### Setup

A GaAs mesa etch with an SiN$_x$ mask is monitored with coherent light of vacuum wavelength $\lambda=$ 633 nm at normal incidence. The spot spans mask and trenches, and the detector collects the specular beam, in which their fields add. The mask top recedes at the constant rate $G_m$ and the trench floor at $G_e>G_m$. Each area reflects as a plane surface, and the gas has index 1.

The photon energy, 1.96 eV, exceeds the compiled 300 K gap of GaAs, 1.42 eV (Wing 2021), so absorption across the gap is energetically allowed. The substrate is taken as thick enough that no light returns from below its surface.

Heights are measured downward from the initial mask top, and $d_0$ is the initial mask thickness. A reflection with round-trip optical path $s_j$ contributes the field $A_je^{2\pi i s_j/\lambda}$, with $A_j$ constant in time. The mask is first treated as opaque.

### Wrong attempt

**This derivation is wrong.** The mask top gives $s_1=2G_mt$. The trench is cut into GaAs, so its depth $G_et$ is weighted by the substrate index $n_s$:

$$s_3=2(d_0+n_sG_et)\qquad\text{(wrong)}$$

The beat frequency would then be

$$f_{\rm wrong}=\frac{1}{\lambda}\frac{d(s_3-s_1)}{dt}=\frac{2(n_sG_e-G_m)}{\lambda}.$$

### Symptom and faulty line

Let both surfaces recede at the same rate $G$. The two reflectors then move as one rigid body, both fields acquire the same phase factor, and the reflected power is constant. The wrong formula instead gives $2(n_s-1)G/\lambda$, which is nonzero for $n_s\ne1$.

The faulty line is the one for $s_3$. The GaAs that filled the trench has been removed, and the light turns back at the floor. Its whole path lies in the gas, which has index 1.

### Mended derivation

The floor path is $s_3=2(d_0+G_et)$, so the power is

$$P\propto |A_1|^2+|A_3|^2+2|A_1A_3|\cos\!\left[\frac{4\pi(G_e-G_m)t}{\lambda}+\varphi\right],$$

with $\varphi$ constant. The beat frequency is therefore

$$\boxed{f_{13}=\frac{2(G_e-G_m)}{\lambda}}$$

Now let the mask be transparent, with real index $n$, and keep one reflection from each surface. While $G_mt<d_0$, the buried mask–GaAs interface adds a field with

$$s_2=2\left[G_mt+n(d_0-G_mt)\right].$$

Its interference with the other two fields gives two more frequencies:

$$f_{12}=\frac{2nG_m}{\lambda},\qquad f_{23}=\frac{2[G_e+(n-1)G_m]}{\lambda}=f_{13}+f_{12}.$$

### Size of the error

Take $G_e=$ 5 nm/s, $G_m=$ 0.25 nm/s and $d_0=$ 400 nm, with assumed indices $n=$ 2.0 for the mask and $n_s=$ 3.8 for the substrate in the wrong formula.

| Component | Frequency (1/s) |
|---|---|
| Mask top and floor, $f_{13}$ | 0.0150 |
| Mask top and buried interface, $f_{12}$ | 0.00158 |
| Buried interface and floor, $f_{23}$ | 0.0166 |
| Wrong value for mask top and floor | 0.0592 |

The wrong frequency is 3.95 times the correct one.

The slip also corrupts the etch rate read from a record. With $G_m$ known, inserting the true $f_{13}$ into the wrong formula gives

$$G_{e,\rm wrong}=\frac{\lambda f_{13}/2+G_m}{n_s}=\frac{G_e}{n_s},$$

or 1.32 nm/s. An etch timed with this rate for a depth of 1000 nm lasts 760 s instead of 200 s. It reaches 3800 nm, an excess of 2800 nm. The mask loses 190 nm in that time and survives.

The beat frequency of mask top and floor is plotted against the trench etch rate by the correct and the wrong formula, with $\lambda=$ 633 nm, $G_m=$ 0.25 nm/s and $n_s=$ 3.8 held fixed. The horizontal line at the true $f_{13}=$ 0.0150 1/s meets the correct line at 5 nm/s, but the steeper wrong line already at 1.32 nm/s.

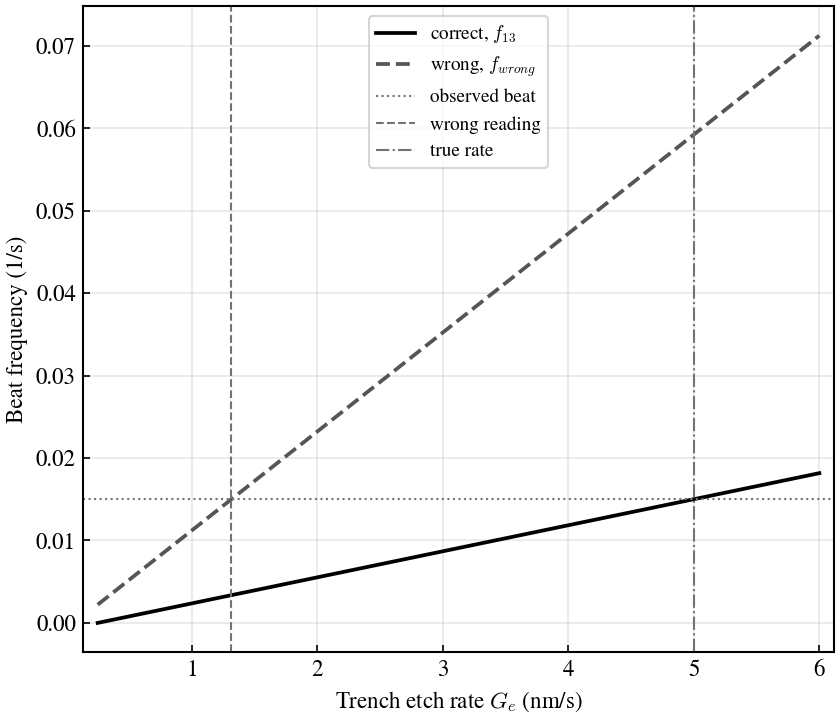

